PURGE LENGTH FOR ENTRAINED PRECURSOR: RESPONSE TO CHANGES

Question

A wafer moves at U = 0.3 m/s through a purge zone of a spatial ALD reactor. It carries a gas layer of assumed thickness h = 0.2 mm, loaded with a model hafnium amide of assumed diffusivity D = 5 × 10⁻⁶ m²/s. The purge must bring the concentration at the wafer down to the fraction f = 0.001 of its entry value c₀.

How does the required length L respond to each change, all else fixed?
(a) U is doubled.
(b) h is halved.
(c) Total pressure is halved at fixed temperature.
(d) c₀ is doubled; the permitted absolute concentration at the wafer stays the same.
(e) Changes (a) and (b) are made together.

Premises

- Steady state; x runs along the motion from the purge entrance, y upward from the wafer.
- All gas in 0 ≤ y ≤ h moves at U. Diffusion acts along y; diffusion along x is left out.
- At x = 0, c = c₀ across the layer.
- Inert wafer: ∂c/∂y = 0 at y = 0. Swept upper edge: c = 0 at y = h.
- Dilute precursor, uniform temperature and pressure, constant D.

Result

Balance: U ∂c/∂x = D ∂²c/∂y².

The modes cos[(2n+1)πy/(2h)], n = 0, 1, 2, …, meet both edge conditions. Projecting the uniform entry profile on them gives, at the wafer,

c(x,0)/c₀ = (4/π) Σ (−1)ⁿ/(2n+1) · exp[−(2n+1)² x/ℓ],
ℓ = 4h²U/(π²D).

Late-time limit: keep n = 0 and set the fraction to f:

L = ℓ ln[4/(πf)].

The series alternates with shrinking terms, so the dropped part is smaller than the n = 1 term. Relative to f, that term is (πf/4)⁸/3 = 4.8 × 10⁻²⁶ here.

Prediction by reasoning

Removal takes a time set by diffusion across h. L is the distance the wafer travels in that time.

(a) Longer, ×2. The removal time is unchanged; the wafer covers twice the distance in it.
(b) Shorter, ×1/4. Diffusion time scales as h².
(c) Shorter, ×1/2. For a dilute gas at fixed temperature, Chapman–Enskog theory gives D ∝ 1/pressure, so D doubles.
(d) Longer, but not doubled. The permitted fraction becomes f/2. Along an exponential decay, one more halving costs a fixed extra length ℓ ln 2.
(e) Shorter, ×1/2. The factor 1/4 from h outweighs the factor 2 from U.

Calculation

Reference: ℓ = 0.973 mm, removal time L/U = 23.2 ms, L = 6.95 mm.

Change | new L (mm) | new L / old L
(a) U doubled | 13.9 | 2
(b) h halved | 1.74 | 0.250
(c) pressure halved | 3.48 | 0.500
(d) c₀ doubled | 7.63 | 1.10
(e) (a) and (b) | 3.48 | 0.500

In (d) the added length is ℓ ln 2 = 0.674 mm, an increase of 9.7 percent.

The permitted fraction f runs along the logarithmic axis of the plot, and L is drawn for the reference values U = 0.3 m/s, h = 0.2 mm and D = 5 × 10⁻⁶ m²/s and for the changes (a), (b), (c) and (e). Each line is straight with a slope set by ℓ, so these changes multiply L by the same factor at every f. Change (d) instead moves along the reference line from f to f/2, which adds only a little length.

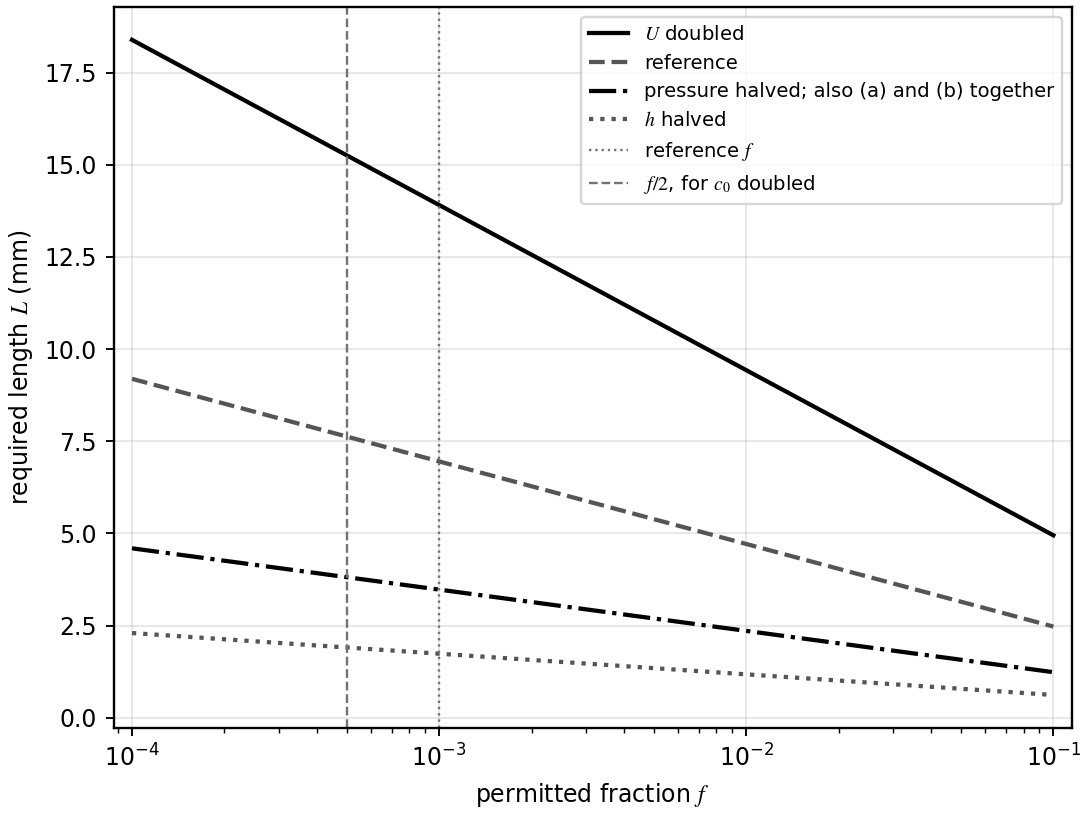

Consequence: to double U at unchanged L, thin the layer by the factor 1/√2, to h = 0.141 mm. Then h²U keeps its value, and so does ℓ.